Electron temperature of an attachment-controlled source: the assumption of undepleted feed

Student: The formula gives one electron temperature for a remote plasma source fed with 1 percent NF₃ in Ar, whatever the power, pressure or vessel size. But the source is there to take NF₃ apart. Why should the feed composition fix anything inside it?

Lecturer: Let us find the line where the feed composition enters. I write [Ar] and [NF₃] for the number densities inside the source, nₑ for the electron density, and Tₑ for the electron temperature in energy units, so that Boltzmann's constant is absorbed in it. The premises are these. The source is steady and uniform. Electrons are made by ionization of Ar and lost by attachment to NF₃. None are lost at the wall or through the outlet, and none are released again from negative ions. Then

kᵢ [Ar] nₑ = kₐ [NF₃] nₑ, with kᵢ = k₀ exp(−Eᵢ/Tₑ) and constant k₀ and kₐ.

Student: The electron density cancels, so power drops out. I accept that. There is no feed fraction in it yet.

Lecturer: Right. The balance gives

exp(−Eᵢ/Tₑ) = (kₐ/k₀) [NF₃]/[Ar].

The next step sets [NF₃]/[Ar] = y/(1 − y), where y is the mole fraction of NF₃ in the feed. That is the assumption we are examining: the gas inside has the same NF₃-to-Ar ratio as the gas supplied. With it,

T₀ = Eᵢ/L, L = ln[k₀(1 − y)/(kₐ y)].

A positive temperature requires k₀(1 − y) > kₐ y.

Student: Put numbers in before you correct it.

Lecturer: I have no measured rate data here, so this is a model source. I assume Eᵢ = 16 eV, k₀ = 5 × 10⁻¹⁴ m³/s and kₐ = 10⁻¹⁴ m³/s. Then L = 6.20 and T₀ = 2.58 eV. These are the model's numbers, and so is everything computed from them below.

Student: Perhaps the assumption holds as long as nothing else breaks up the NF₃. You could simply choose a source with little electron-impact dissociation.

Lecturer: That does not save it. In the model, attachment is dissociative:

e + NF₃ → NF₂ + F⁻.

Each attachment that removes an electron also removes an NF₃ molecule. The electron balance counts the first loss, while the feed ratio ignores the second. So start with attachment as the sole way of destroying NF₃, and derive what it does to the ratio.

Student: Then you need a flow balance.

Lecturer: Yes. Let the source have volume V and be well stirred, with gas leaving at volume rate Q, measured at the conditions inside. Let Φ be the number of molecules fed per second. I also assume that fragments do not attach electrons, do not get ionized and do not re-form NF₃ in the source. The Ar ions are neutralized inside, and the Ar carried out as ions is neglected. The two balances are

Ar: (1 − y)Φ = Q [Ar]
NF₃: yΦ = Q [NF₃] + kₐ nₑ V [NF₃].

Divide the second by the first and define the residence time τ = V/Q:

[NF₃]/[Ar] = y/[(1 − y)(1 + θ)], θ = kₐ nₑ τ.

Student: Wait. One NF₃ molecule becomes several particles. That dilutes everything and changes Q.

Lecturer: It changes Q, but the same Q carries out both gases. The dilution cancels from the ratio, apart from its effect on τ, which is defined with the actual Q.

Student: I have another objection. Molecules stay for different times. You used one τ for all of them.

Lecturer: Then follow single molecules. In a well-stirred volume, each has the chance ds/τ of leaving in a time ds, so the stays s are distributed as exp(−s/τ)/τ. A molecule escapes attachment during a stay s with probability exp(−kₐ nₑ s). The surviving fraction is therefore

∫₀^∞ exp(−s/τ)/τ · exp(−kₐ nₑ s) ds = 1/(1 + θ).

It is the same factor as in the flow balance. The spread of stays is already contained in it.

Student: Fine. Put the new ratio into the electron balance.

Lecturer: The right-hand side is divided by 1 + θ, so

exp(−Eᵢ/Tₑ) = kₐ y/[k₀(1 − y)(1 + θ)].

Taking the logarithm gives

Tₑ = Eᵢ/[L + ln(1 + θ)].

The sign makes sense. Less NF₃ means fewer attachments per electron, so less ionization is needed, and kᵢ reaches the lower value at a lower Tₑ.

Student: You promised a first correction, not a new formula.

Lecturer: Expand for small θ. Since ln(1 + θ) = θ + O(θ²),

Tₑ − T₀ ≈ −Eᵢ θ/L² = −(T₀²/Eᵢ) kₐ nₑ τ.

This is the first correction for weak depletion. It is proportional to the electron density and to the residence time.

Student: And in our source?

Lecturer: I assume nₑ = 10¹⁷ m⁻³ and τ = 3 ms. Then θ = 3, and the surviving fraction of NF₃ is 25 percent.

Student: So θ is not small. Your first correction is an expansion in a number larger than one.

Lecturer: Correct, and the arithmetic shows the damage. The linear term gives a shift of −1.25 eV. The full expression gives Tₑ = 2.11 eV, a shift of −0.471 eV. The linear term overstates the drop, because the depletion acts through a logarithm.

Student: Then is there a first correction that can be used here?

Lecturer: Expand in a different quantity. Let g = ln(1 + θ), and treat g/L as small instead of θ. Then

Tₑ = T₀/(1 + g/L) ≈ T₀(1 − g/L).

The first-order shift is −T₀ g/L. Here g/L = 0.223, and the shift comes out as −0.576 eV.

Student: That still differs from the full shift.

Lecturer: By an amount we can write down. Subtracting the first-order form from the full one leaves

T₀ (g/L)²/(1 + g/L),

which is 0.105 eV here. It is positive, so this first-order form also puts Tₑ too low. For weak depletion g tends to θ, and the earlier linear correction comes back.

The plot below shows Tₑ against nₑ for the full expression and both first-order forms, with y = 1 percent, τ = 3 ms and the model's Eᵢ, k₀ and kₐ held fixed. All three start from T₀ with the same slope. As nₑ grows, the form linear in θ soon falls far below the full curve, while the form linear in g/L stays much closer to it.

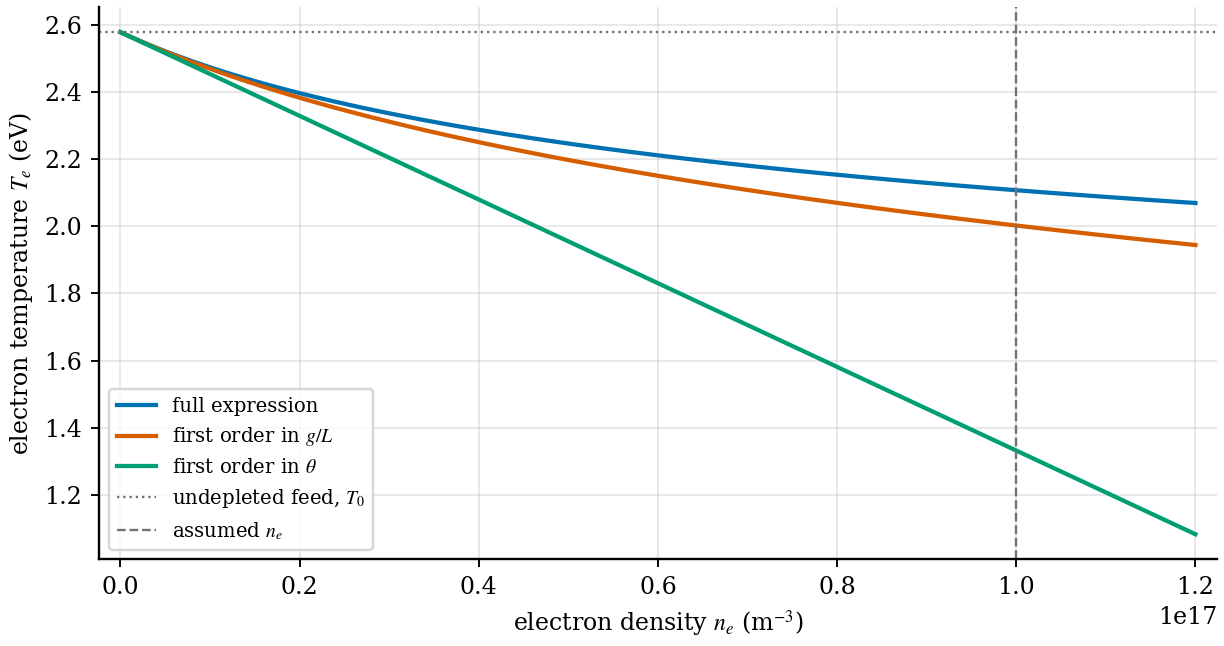

Student: Let me defend the original formula, then. Maybe it is right, and we read y in the wrong place.

Lecturer: That is a fair reading. Define the fraction inside, counting Ar and NF₃ but not the fragments:

y′ = [NF₃]/([Ar] + [NF₃]) = y/[y + (1 − y)(1 + θ)].

Then y′/(1 − y′) equals the depleted ratio, and Tₑ = Eᵢ/ln[k₀(1 − y′)/(kₐ y′)] holds as before. For our source y′ = 0.252 percent, against 1 percent in the feed.

Student: So the independence of power, pressure and size survives too?

Lecturer: At fixed y′, yes. At fixed feed, no, because θ contains all three. If more power raises nₑ at the same τ, then θ rises and Tₑ falls. For pressure and size, use the ideal-gas law at gas temperature T_g. If Φ′ particles leave per second at pressure p, then Q = Φ′ k_B T_g/p, and

τ = pV/(Φ′ k_B T_g).

At fixed nₑ, T_g and Φ′, a higher pressure or a larger volume gives a longer stay, more depletion and a lower Tₑ.

Student: Show me that the power dependence is more than a formality.

Lecturer: Double nₑ and keep τ. Then Tₑ goes from 2.11 eV to 1.96 eV. The undepleted formula predicts no change at all.

Student: You have still counted attachment as the sole destroyer of NF₃. Electrons also break it up without attaching. Does that undo your estimate?

Lecturer: It strengthens the effect. Add a dissociation channel that yields neutral fragments and no new electrons, with rate coefficient κ(Tₑ) = κ₀ exp(−E₁/Tₑ). The loss term in the NF₃ balance becomes (kₐ + κ) nₑ V [NF₃], while the electron balance keeps kₐ alone. Hence

Eᵢ/Tₑ = L + ln{1 + [kₐ + κ(Tₑ)] nₑ τ}.

Student: Now Tₑ stands on both sides. How do you know there is one answer, and on which side of the old one it lies?

Lecturer: As Tₑ rises, the left side falls and the right side rises, so they cross at most once. At the temperature found with attachment alone, the added κ makes the right side larger than the left. The crossing must therefore lie at a lower Tₑ. With assumed κ₀ = 10⁻¹³ m³/s and E₁ = 8 eV, the numerical solution is Tₑ = 2.07 eV. The total shift from T₀ is then −0.511 eV.

Student: When may I use the feed fraction without any of this?

Lecturer: Set a tolerance δ for the relative shift. With attachment as the sole destroyer,

(T₀ − Tₑ)/T₀ = g/(L + g) ≤ δ,

which gives g ≤ Lδ/(1 − δ), or

kₐ nₑ τ ≤ exp[Lδ/(1 − δ)] − 1.

For δ = 1 percent, the right side is 0.0647. At our residence time this requires nₑ ≤ 2.16 × 10¹⁵ m⁻³, which is below the assumed density.

Student: So at this operating point the assumption fails that test, and the temperature shifts by 18.3 percent from attachment alone.

Lecturer: Yes, downward. The ratio [NF₃]/[Ar] inside falls by the factor 1 + θ = 4, but Tₑ responds to the logarithm of that factor, divided by L + ln(1 + θ). That is why a large loss of NF₃ produces a much smaller relative change in electron temperature.